Dear colleague,

Under the premises below, the number of photons that you count in a dielectronic satellite, divided by the number in its parent line, is a function of the electron temperature and of atomic constants. The electron density and the ion density cancel from it. I derive this ratio here, show that it determines the temperature uniquely, and evaluate it for a model of the Li-like satellites of the $1s$--$2p$ line of He-like $\mathrm{O}^{6+}$.

\section*{Levels and conventions}

Let $X^{z+}$ be the parent ion, $i$ its ground level and $u$ the upper level of the parent line. An electron excites the ion, which then radiates:
\begin{equation}
X^{z+}(i)+e^-\to X^{z+}(u)+e^-,\qquad X^{z+}(u)\to X^{z+}(i)+\hbar\omega_r .
\end{equation}
The satellite comes from a doubly excited level $s$ of the ion with one more electron. This level is formed when the incident electron excites a bound electron and is itself captured, without emission of a photon. The level then either autoionises (Auger decay), which undoes the capture, or radiates to a bound level $f$:
\begin{equation}
X^{z+}(i)+e^-\rightleftharpoons X^{(z-1)+}(s),\qquad X^{(z-1)+}(s)\to X^{(z-1)+}(f)+\hbar\omega_s .
\end{equation}
For $\mathrm{O}^{6+}$, $i$ is $1s^2\,{}^1S_0$ and $u$ is $1s\,2p\,{}^1P_1$, while $s$ belongs to a configuration $1s\,2p\,n\ell$ of $\mathrm{O}^{5+}$ and $f$ to $1s^2\,n\ell$. Both lines are thus $2p\to1s$ transitions, and the satellite is the one made in the presence of the additional electron $n\ell$.

I measure energies from the state in which the parent ion is in level $i$ and one electron is at rest far away. The level $u$ then lies at the excitation energy $E_0$. The level $s$ lies at $E_s>0$, the kinetic energy that an electron must bring in order to be captured, and $f$ lies at $-B_f$, where $B_f$ is its binding energy. Conservation of energy gives $\hbar\omega_r=E_0$ and $\hbar\omega_s=E_s+B_f$, so that
\begin{equation}
\Delta\equiv E_0-E_s=B_f+\hbar(\omega_r-\omega_s).
\label{eq:gap}
\end{equation}
Two lines of nearly equal photon energy are therefore produced by electrons whose threshold energies differ by nearly $B_f$.

The electron mass is $m$, Boltzmann's constant is $k$, the electron temperature is $T$, and $h=2\pi\hbar$. A level of total angular momentum $J$ has the statistical weight $g=2J+1$. The number densities of free electrons and of ions in the levels $i$, $u$ and $s$ are $N_e$, $N_i$, $N_u$ and $N_s$.

Every rate $A$ is a probability per unit time, averaged over the magnetic sublevels of the initial level and summed over the final states. The autoionisation rate of $s$ is $A_a$, and the radiative rate of the satellite under study is $A_r$. The sum $\sum A_r$ runs over all radiative decays of $s$, that satellite included, and the total decay rate is
\begin{equation}
A_{\mathrm{tot}}=A_a+\sum A_r .
\end{equation}
The radiative rate of the parent line is $A_u$. The intensities $I_s$ of the satellite and $I_r$ of the parent line are numbers of photons emitted per unit volume and time, summed over directions, polarisations and the line profile.

\section*{Premises}

\begin{enumerate}
\item The free electrons are nonrelativistic, isotropic and unpolarised, and have a Maxwell distribution at the temperature $T$. They are nondegenerate: the mean occupation of each one-electron state is small against 1. The ions are treated as infinitely heavy and at rest, with the sublevels of $i$ equally populated.

\item The level $s$ is a sharp, isolated resonance whose coupling to the continuum is described by Fermi's golden rule. Its width $\hbar A_{\mathrm{tot}}$ is small against $kT$, against $E_s$ and against the distance to other levels of the same angular momentum and parity. Capture and decay are successive, independent events, and interference with direct radiative recombination is left out.

\item The capture energy $E_s$ is below the lowest excitation energy $E_1$ of the parent ion. Autoionisation into an excited level of the parent is then forbidden by energy conservation, which leaves the single Auger channel $s\to i$. Since $E_1\le E_0$, it also follows that $\Delta>0$.

\item The density is low, in the sense that $s$ and $u$ are emptied by spontaneous decay and not by collisions. The level $s$ is filled by capture from $i$, and $u$ by electron impact from $i$. Other sources, namely cascades, recombination into $u$ and inner-shell excitation of $X^{(z-1)+}$, are left out. Every decay of $u$ gives a photon of the parent line.

\item The plasma is homogeneous, stationary and optically thin in both lines, and transitions induced by the radiation field are left out.
\end{enumerate}

\section*{The occupation of a free-electron state}

Both capture and excitation are proportional to the probability that an incident state is occupied, so I begin with that probability. In a box of volume $V$ with periodic boundary conditions, each momentum state takes up the volume $h^3/V$ of momentum space and holds two spin states. With $\varepsilon=p^2/2m$ and $dp/d\varepsilon=m/p$, the number of states per unit volume and unit energy is
\begin{equation}
\rho(\varepsilon)=2\,\frac{4\pi p^2}{h^3}\,\frac{dp}{d\varepsilon}
=\frac{8\pi mp}{h^3}
=\frac{4\pi(2m)^{3/2}}{h^3}\,\sqrt{\varepsilon}.
\label{eq:dos}
\end{equation}
By premise 1 the mean occupation of a state has the form $\bar n(\varepsilon)=\bar n_0\,e^{-\varepsilon/kT}$. The constant $\bar n_0$ is fixed by the electron density. Using $\int_0^\infty\sqrt{x}\,e^{-x}dx=\sqrt{\pi}/2$, I find
\begin{equation}
N_e=\int_0^\infty\rho(\varepsilon)\,\bar n(\varepsilon)\,d\varepsilon
=2\bar n_0\,\frac{(2\pi mkT)^{3/2}}{h^3}.
\end{equation}
In terms of the thermal wavelength $\lambda$, the occupation is therefore
\begin{equation}
\bar n(\varepsilon)=\frac{N_e\lambda^3}{2}\,e^{-\varepsilon/kT},\qquad
\lambda=\left(\frac{h^2}{2\pi mkT}\right)^{1/2}.
\label{eq:occ}
\end{equation}
The factor $1/2$ comes from sharing the electrons between two spin states. The nondegeneracy required by premise 1 is the condition $N_e\lambda^3\ll1$.

Near the ion the electron wave is distorted by a static field, which conserves the electron's energy. A stationary scattering state thus has the occupation of the free incoming wave from which it develops. Because $\bar n$ is the same for all states of one energy, it keeps its value in any orthonormal basis of those states. Equation~\eqref{eq:occ} therefore also gives the occupation of each partial wave in the field of the ion.

\section*{Capture from autoionisation}

Let $|s,M\rangle$ be the $g_s$ sublevels of $s$. Let $|i,M';\varepsilon,\kappa\rangle$ be the antisymmetrised states made of the parent ion in sublevel $M'$ and a continuum electron of energy $\varepsilon$, where $\kappa$ labels the partial wave and the spin. I normalise these states to a delta function of energy. The Hamiltonian $H$ couples the two sets of states, and I abbreviate the sum of the squared matrix elements at the resonance energy as
\begin{equation}
Q=\sum_{M,M',\kappa}\bigl|\langle i,M';E_s,\kappa|H|s,M\rangle\bigr|^2 .
\end{equation}
For autoionisation, the golden rule requires a sum over the final labels $M'$ and $\kappa$ and an average over the initial label $M$. The density of final states is contained in the normalisation, and the Pauli factor $1-\bar n$ is replaced by 1 under premise 1. Hence
\begin{equation}
A_a=\frac{2\pi}{\hbar}\,\frac{Q}{g_s}.
\label{eq:auger}
\end{equation}

For capture the initial state lies in the continuum. To count initial states, enclose the ion in a large sphere, so that the states of one partial wave are discrete with a spacing $\delta\varepsilon$. A state normalised to unity is $\sqrt{\delta\varepsilon}$ times the state normalised in energy. An electron in such a state is captured into the sublevel $M$ at the golden-rule rate
\begin{equation}
\frac{2\pi}{\hbar}\,\delta\varepsilon\,
\bigl|\langle s,M|H|i,M';\varepsilon,\kappa\rangle\bigr|^2\,\delta(\varepsilon-E_s).
\end{equation}
I multiply this by the occupation $\bar n(\varepsilon)$, sum over $\varepsilon$, $\kappa$ and $M$, and average over the $g_i$ sublevels $M'$. As the sphere grows, the sum over energies with the weight $\delta\varepsilon$ becomes an integral, which the delta function evaluates at $E_s$. Since $H$ is Hermitian, the matrix elements for capture are the complex conjugates of those for autoionisation, and the same sum $Q$ appears. The capture rate per parent ion, which I write as $N_eC_d$, is
\begin{equation}
N_eC_d=\frac{2\pi}{\hbar}\,\frac{Q}{g_i}\,\bar n(E_s)
=\frac{g_s}{g_i}\,A_a\,\bar n(E_s).
\label{eq:balance}
\end{equation}
In the second form I have eliminated $Q$ by Eq.~\eqref{eq:auger}. This step makes no use of equilibrium between the ion populations, so Eq.~\eqref{eq:balance} holds whatever the charge-state distribution is. Inserting the occupation~\eqref{eq:occ} gives the rate coefficient for dielectronic capture,
\begin{equation}
C_d=\frac{g_s}{2g_i}\left(\frac{h^2}{2\pi mkT}\right)^{3/2}e^{-E_s/kT}\,A_a .
\label{eq:capture}
\end{equation}

\section*{The intensity of the satellite}

By premises 4 and 5, the level $s$ gains ions by capture and loses them by autoionisation and spontaneous emission:
\begin{equation}
\frac{dN_s}{dt}=N_eN_iC_d-\Bigl(A_a+\sum A_r\Bigr)N_s .
\label{eq:rate}
\end{equation}
By premise 3, the rate $A_a$ in the loss term is the same as the rate $A_a$ in $C_d$, because the Auger channel through which the level is filled is the single one through which it can empty. In the stationary state the left side vanishes, and Eq.~\eqref{eq:capture} gives
\begin{equation}
N_s=\left[N_eN_i\,\frac{g_s}{2g_i}\,\lambda^3e^{-E_s/kT}\right]\frac{A_a}{A_a+\sum A_r}.
\label{eq:pop}
\end{equation}
The bracket is the Saha--Boltzmann population, in equilibrium with nondegenerate electrons, of a level whose binding energy is $-E_s$. If the radiative rates are set to zero, capture and autoionisation balance each other and Eq.~\eqref{eq:pop} reduces to that population, which confirms the weights and the factor $1/2$. Radiative decay lowers the population by the last factor.

Each ion in $s$ emits the satellite at the rate $A_r$, so that
\begin{equation}
I_s=N_sA_r=N_eN_i\,C_d\,Y,\qquad Y=\frac{A_r}{A_a+\sum A_r}.
\label{eq:Is}
\end{equation}
The yield $Y$ is the probability that one capture produces one satellite photon. To see this, note that a captured ion is still in $s$ after a time $t$ with the probability $e^{-A_{\mathrm{tot}}t}$. Its probability of emitting the satellite at some time is then $\int_0^\infty A_r e^{-A_{\mathrm{tot}}t}dt=A_r/A_{\mathrm{tot}}$, which is $Y$.

\section*{The intensity of the parent line}

Let $C$ be the rate coefficient for the excitation $i\to u$. Under the same premises, the population of $u$ obeys
\begin{equation}
\frac{dN_u}{dt}=N_eN_iC-A_uN_u .
\label{eq:rateu}
\end{equation}
In the stationary state each excitation is followed by one photon, and $A_u$ drops out of the intensity:
\begin{equation}
I_r=N_uA_u=N_eN_iC .
\label{eq:Ir}
\end{equation}

The two rate equations also give the part of premise 4 that concerns losses a quantitative form. Collisions that removed ions from $s$ and $u$ with rate coefficients $q_s$ and $q_u$ would add $N_eq_s$ and $N_eq_u$ to the decay rates in Eqs.~\eqref{eq:rate} and~\eqref{eq:rateu}. They would divide $I_s$ by $1+N_eq_s/A_{\mathrm{tot}}$ and $I_r$ by $1+N_eq_u/A_u$. For the losses, low density therefore means
\begin{equation}
N_eq_s\ll A_{\mathrm{tot}},\qquad N_eq_u\ll A_u .
\end{equation}

To display the temperature dependence of $C$, I write the excitation cross section $\sigma$ in terms of the dimensionless collision strength $\Omega$, defined by
\begin{equation}
\sigma(\varepsilon)=\frac{\pi\hbar^2}{p^2}\,\frac{\Omega(\varepsilon)}{g_i},
\end{equation}
with $\Omega=0$ below the threshold $E_0$. Electrons in the energy interval $d\varepsilon$ have the density $\rho\,\bar n\,d\varepsilon$ and the speed $v=p/m$, so they excite an ion at the rate $\rho\,\bar n\,v\sigma\,d\varepsilon$. By Eq.~\eqref{eq:dos}, $\rho v=8\pi p^2/h^3$, and the momentum cancels from the product:
\begin{equation}
\rho\,v\,\sigma=\frac{8\pi p^2}{h^3}\,\frac{h^2\,\Omega}{4\pi p^2g_i}=\frac{2\,\Omega}{g_ih}.
\end{equation}
The excitation rate per ion is therefore
\begin{equation}
N_eC=\frac{2}{g_ih}\int_{E_0}^\infty\Omega(\varepsilon)\,\bar n(\varepsilon)\,d\varepsilon .
\label{eq:excrate}
\end{equation}
I insert Eq.~\eqref{eq:occ} and substitute $\varepsilon=E_0+kTx$, which takes the factor $kT\,e^{-E_0/kT}$ out of the integral:
\begin{equation}
C=\frac{\lambda^3kT}{g_ih}\,\Upsilon(T)\,e^{-E_0/kT},\qquad
\Upsilon(T)=\int_0^\infty\Omega(E_0+kTx)\,e^{-x}\,dx .
\label{eq:C}
\end{equation}
The quantity $\Upsilon$ is the thermally averaged collision strength. If $\Omega$ is constant above threshold, then $\Upsilon=\Omega$.

\section*{The ratio}

Both intensities, Eqs.~\eqref{eq:Is} and~\eqref{eq:Ir}, are proportional to $N_eN_i$, because both processes start from one electron and one ion in the level $i$. Their quotient is $C_dY/C$, and with Eq.~\eqref{eq:capture} it becomes
\begin{equation}
\boxed{\;R\equiv\frac{I_s}{I_r}
=\frac{g_s}{2g_i}\left(\frac{h^2}{2\pi mkT}\right)^{3/2}e^{-E_s/kT}\,
\frac{A_aA_r}{C\,\bigl(A_a+\sum A_r\bigr)}\;}
\label{eq:main}
\end{equation}
This is the photon ratio under premises 1 to 5. It contains neither the electron density, nor the abundance of the element, nor the fraction of the element that is in the parent charge state.

The electrons are isotropic and the ions unoriented, so no direction is singled out and both lines are emitted isotropically. Equation~\eqref{eq:main} therefore also gives the ratio within the solid angle of your spectrometer. If you record radiated power instead of photon numbers, each intensity is weighted by its photon energy, and the ratio is $(\omega_s/\omega_r)R$.

The properties of the level $s$ other than its energy enter through one combination, the satellite factor
\begin{equation}
F=\frac{g_sA_aA_r}{A_a+\sum A_r}.
\label{eq:F}
\end{equation}
When I substitute Eq.~\eqref{eq:C} into Eq.~\eqref{eq:main}, the factors $\lambda^3$ and $g_i$ cancel, and the two exponentials combine into one that contains the gap $\Delta$ of Eq.~\eqref{eq:gap}:
\begin{equation}
R=\frac{hF}{2\,\Upsilon\,kT}\,e^{\Delta/kT}.
\label{eq:short}
\end{equation}
Since $hF$ is an energy, the ratio is dimensionless. For several satellites that you do not resolve from one another, the intensities add, and so do the terms~\eqref{eq:short}, each with its own $F$ and $\Delta$.

Equation~\eqref{eq:F} has two limits. For $A_a\gg\sum A_r$ it gives $F\to g_sA_r$: the level has its Saha--Boltzmann population, and the autoionisation rate drops out. For $A_a\ll\sum A_r$ it gives $F\to g_sA_aA_r/\sum A_r$: nearly every capture ends in a photon, and the capture rate sets the intensity. Between these limits, the sensitivity to the autoionisation rate is
\begin{equation}
\frac{\partial\ln F}{\partial\ln A_a}=1-\frac{A_a}{A_{\mathrm{tot}}}=\frac{\sum A_r}{A_{\mathrm{tot}}}.
\label{eq:sensA}
\end{equation}

\section*{The ratio as a thermometer}

Taking the capture rate from Eq.~\eqref{eq:balance} and the excitation rate from Eq.~\eqref{eq:excrate}, I can write the same ratio as
\begin{equation}
R=\frac{hF}{2}\,\frac{\bar n(E_s)}{\int_{E_0}^\infty\Omega\,\bar n\,d\varepsilon}
=\frac{hF}{2}\left[\int_{E_0}^\infty\Omega(\varepsilon)\,e^{-(\varepsilon-E_s)/kT}\,d\varepsilon\right]^{-1}.
\label{eq:sample}
\end{equation}
The satellite thus samples the electron distribution at the single energy $E_s$, and the parent line samples it at all energies above $E_0$. Let $\Omega$, which is non-negative, grow no faster than a power of $\varepsilon$, so that the integral converges and may be differentiated under the integral sign. Applying $T\,d/dT$ to the exponential brings down the factor $(\varepsilon-E_s)/kT$, and hence
\begin{equation}
\frac{d\ln R}{d\ln T}=-\frac{\bar\varepsilon-E_s}{kT},\qquad
\bar\varepsilon=\frac{\int_{E_0}^\infty\varepsilon\,\Omega\,e^{-\varepsilon/kT}\,d\varepsilon}{\int_{E_0}^\infty\Omega\,e^{-\varepsilon/kT}\,d\varepsilon}.
\label{eq:slope}
\end{equation}
Here $\bar\varepsilon$ is the mean incident energy of the electrons that excite the parent line. It is at least $E_0$, and $E_0$ exceeds $E_s$ by premise 3, so the derivative is negative. Whatever the shape of $\Omega$, the ratio falls strictly as the temperature rises, and two different temperatures cannot give the same ratio.

For a collision strength that is constant above threshold, the integrals give $\bar\varepsilon=E_0+kT$. Equations~\eqref{eq:short} and~\eqref{eq:slope} then read
\begin{equation}
R=\frac{\theta}{kT}\,e^{\Delta/kT},\qquad
\theta=\frac{hF}{2\Omega},\qquad
\frac{d\ln R}{d\ln T}=-\left(1+\frac{\Delta}{kT}\right).
\label{eq:const}
\end{equation}
To invert this, put $y=\Delta/kT$, so that $y\,e^{y}=R\Delta/\theta$. The left side rises from zero to infinity as $y$ does, and each positive $R$ has one positive solution. That solution is by definition the principal branch $W$ of the Lambert function, which gives
\begin{equation}
kT=\frac{\Delta}{W(R\Delta/\theta)}.
\label{eq:invert}
\end{equation}

Suppose that you count $K_s$ satellite photons and $K_r$ parent photons, with equal detection efficiency and no background, and that the counts are large, independent Poisson variables. To first order in the fluctuations, the logarithm of a count $K$ has the variance $1/K$. The variances add in $\ln R=\ln K_s-\ln K_r$. Dividing the standard deviation of $\ln R$ by the magnitude of the slope in Eq.~\eqref{eq:const} gives the relative standard deviation of the temperature,
\begin{equation}
\frac{\delta T}{T}=\frac{\sqrt{1/K_s+1/K_r}}{1+\Delta/kT}.
\label{eq:noise}
\end{equation}
An error in the atomic factor $\theta$ propagates through the same slope. At fixed $R$ and $\Delta$, the differential of the first of Eqs.~\eqref{eq:const} gives
\begin{equation}
d\ln T=\frac{d\ln\theta}{1+\Delta/kT}.
\label{eq:syst}
\end{equation}

\section*{Numerical illustration for $\mathrm{O}^{6+}$}

I take for $s$ the two levels $1s\,2p^2\,{}^2D_{5/2}$ and ${}^2D_{3/2}$ of $\mathrm{O}^{5+}$, with $g_s=6$ and $4$, and for $f$ the levels $1s^2\,2p\,{}^2P_{3/2}$ and ${}^2P_{1/2}$. The parent ground level has $g_i=1$. The energies, rates and collision strength that follow are assumed, round parameters of a model ion with this level scheme, and the results are those of the model.

For the parent ion I assume $E_0=570\,\mathrm{eV}$, a lowest excitation energy $E_1=560\,\mathrm{eV}$ and a constant collision strength $\Omega=0.025$. For both ${}^2D$ levels I assume the capture energy $E_s=440\,\mathrm{eV}$, the autoionisation rate $A_a=10^{14}\,\mathrm{s^{-1}}$ and the total radiative rate $\sum A_r=1.5 \times 10^{12}\,\mathrm{s^{-1}}$. These values satisfy $E_s<E_1$, as premise 3 demands, and give $\Delta=130\,\mathrm{eV}$.

The model has $LS$ coupling, with the fine-structure splittings set to zero in the energies and rates, and its ${}^2D$ levels radiate by electric dipole transitions to the ${}^2P$ term and to no other. By the Wigner--Eckart theorem, the transition from $J$ to $J'$ then takes the share
\begin{equation}
b=\frac{A_r}{\sum A_r}=(2L+1)(2J'+1)
\left\{\begin{array}{ccc}L&J&S\\ J'&L'&1\end{array}\right\}^2
\end{equation}
of the radiative decays, where the braces denote a $6j$ symbol and $L=2$, $L'=1$, $S=1/2$. For the lines $5/2\to3/2$, $3/2\to1/2$ and $3/2\to3/2$ this gives $b=1$, $5/6$ and $1/6$. Their factors $F$ are proportional to $g_sb$, so their intensities stand as $9:5:1$. The three values of $g_sb$ add up to $10$, the weight of the whole ${}^2D$ term.

Now let $kT=100\,\mathrm{eV}$. The width of the levels, $\hbar A_{\mathrm{tot}}=0.0668\,\mathrm{eV}$, is less than a thousandth of both $kT$ and $E_s$. The thermal wavelength is $\lambda=0.0692\,\mathrm{nm}$, so that nondegeneracy requires $N_e\ll3.0 \times 10^{24}\,\mathrm{cm^{-3}}$. For capture into ${}^2D_{5/2}$ and for excitation of the parent line, Eqs.~\eqref{eq:capture} and~\eqref{eq:C} give
\begin{equation}
C_d=1.22 \times 10^{-12}\,\mathrm{cm^3\,s^{-1}},\qquad
C=6.70 \times 10^{-13}\,\mathrm{cm^3\,s^{-1}}.
\end{equation}
Capture into this level is thus more frequent than excitation of the parent line, but the fraction of captures that yields a satellite photon is $Y=0.0148$. Equation~\eqref{eq:main} gives for the line $5/2\to3/2$
\begin{equation}
R_{5/2}=\frac{C_dY}{C}=0.0269.
\end{equation}
The lines $3/2\to1/2$ and $3/2\to3/2$ have the ratios $0.0150$ and $0.00299$. By Eq.~\eqref{eq:sensA}, the logarithmic sensitivity of all three to the assumed $A_a$ is $0.0148$, so the model is close to the limit $F=g_sA_r$.

The three lines share one value of $\Delta$. Their summed ratio $R_D$ therefore follows from Eq.~\eqref{eq:const} with the summed factor $F=1.48 \times 10^{13}\,\mathrm{s^{-1}}$, for which $\theta=1.22\,\mathrm{eV}$. At three temperatures the ratios and their common slope are:

\begin{center}
\begin{tabular}{cccc}
\hline
$kT$ (eV) & $R_{5/2}$ & $R_D$ & $-\,d\ln R/d\ln T$\\
\hline
$50$ & $0.197$ & $0.329$ & $3.60$\\
$100$ & $0.0269$ & $0.0449$ & $2.30$\\
$200$ & $0.00702$ & $0.0117$ & $1.65$\\
\hline
\end{tabular}
\end{center}

Finally, take as a made-up reading $K_s=2000$ photons in the three satellites together and $K_r=40000$ photons in the parent line, so that $R_D=0.050$. Equations~\eqref{eq:invert} and~\eqref{eq:noise} give
\begin{equation}
kT=(95.4\pm0.9)\,\mathrm{eV},
\end{equation}
where the uncertainty is one standard deviation of the photon noise. By Eq.~\eqref{eq:syst}, each per cent by which the model's $F/\Omega$ is raised adds $0.42$ per cent to this temperature. An error of $2.3$ per cent in $F/\Omega$ therefore shifts the inferred temperature as much as the photon noise of this reading does.

The electron temperature is varied in the figure, which shows the ratios of the three satellites and their sum $R_D$ on logarithmic axes, with $\Delta=130\,\mathrm{eV}$, $\Omega=0.025$ and the decay rates held fixed. The curves fall with the common slope $-(1+\Delta/kT)$, so the ratio is most sensitive at low temperature. The reading $R_D=0.050$ meets the summed curve only once, at $kT=95.4\,\mathrm{eV}$.

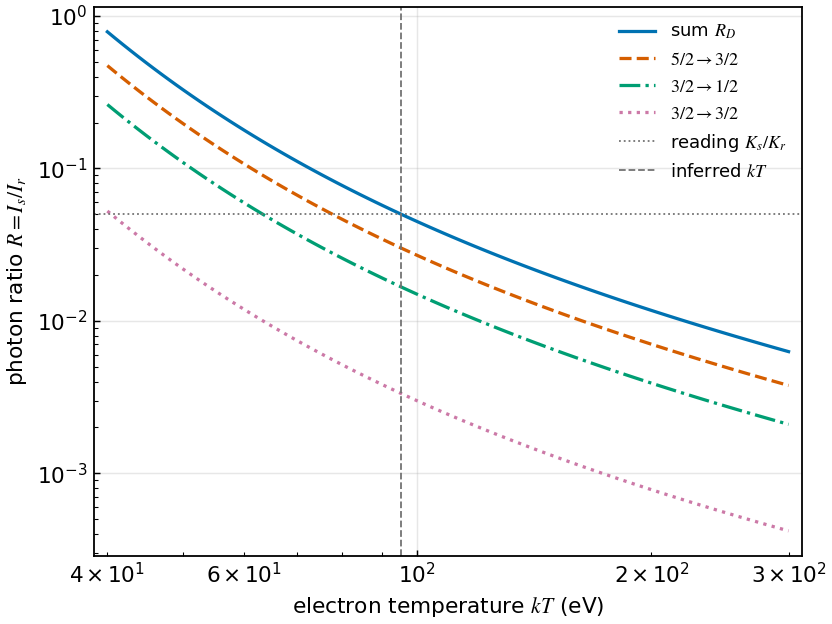

With best regards